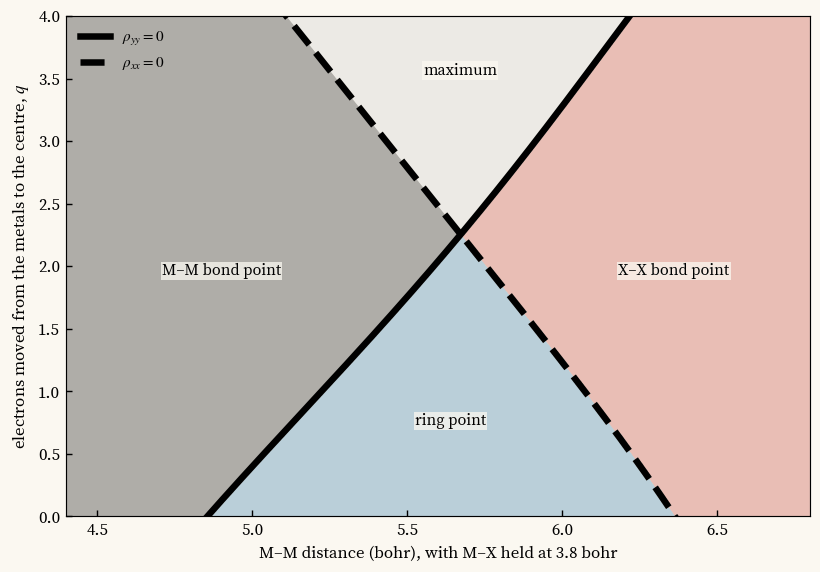

Suppose you need a test for a critical-point search: one set of nuclear positions, three different kinds of critical point at the centre, and none of them close to a zero Hessian eigenvalue. You may move up to four electrons. Which M–M distance do you choose?

The density here is a model: a planar M–X–M–X ring of spherical Gaussians with a common exponent, 12 electrons on each M and 6 on each X. Charge $q$ is taken equally from the metals and put in an identical Gaussian at the centre. The two lines show where the central curvatures vanish, $\rho_{xx}$ along M–M and $\rho_{yy}$ along X–X. The curvature normal to the ring is always negative.

Fixed nuclei mean a vertical line on this map. Along it both curvatures fall linearly with $q$, so the height above or below a boundary tells you how safely that eigenvalue keeps its sign.

Put the vertical at 5.4 bohr. It starts in the blue field, meets the solid line near 1.5 electrons and the dashed line near 3.1. Read the label between those two cuts: that is your second type. Now place the tests. Take the first at $q=0$, the second halfway between the lines at 2.3, and the third at the limit, 4. Their distances from the nearest boundary are about 1.5, 0.8 and 0.9 electrons.

Slide the vertical to the right, towards the crossing, and the middle interval closes. Slide it to the left and the dashed line climbs towards your four-electron limit, squeezing the third test. So 5.4 bohr is close to the best compromise.

With M–X held at 3.8 bohr, a square ring would have M–M at $3.8\sqrt{2}=5.37$ bohr. Our choice is therefore almost square, and shape can't account for the wide middle interval. It comes from the electron count: even after the transfer, each metal holds more electrons than each X, and that keeps the two curvatures apart.

Three types require the vertical to cut both lines, at different heights, within your four electrons. Below about 5.1 bohr or above about 6.2, it never reaches the maximum field. Directly under the crossing, both in-plane curvatures vanish at the same $q$, and the scan goes from ring point to maximum with no bond point at the centre in between.

Keep 5.4 bohr for this test density; don't carry it over to a molecule. With superposed Hartree–Fock atomic densities of Mg and C, the uncharged centre at 5.6 bohr is already an X–X bond point, where this map has a ring point.

If your code needs that other bond point in its test, move the vertical to the right of the crossing until the upper boundary again stands near 3.1. Read your distance off the bottom axis, and put the middle test halfway between the lines.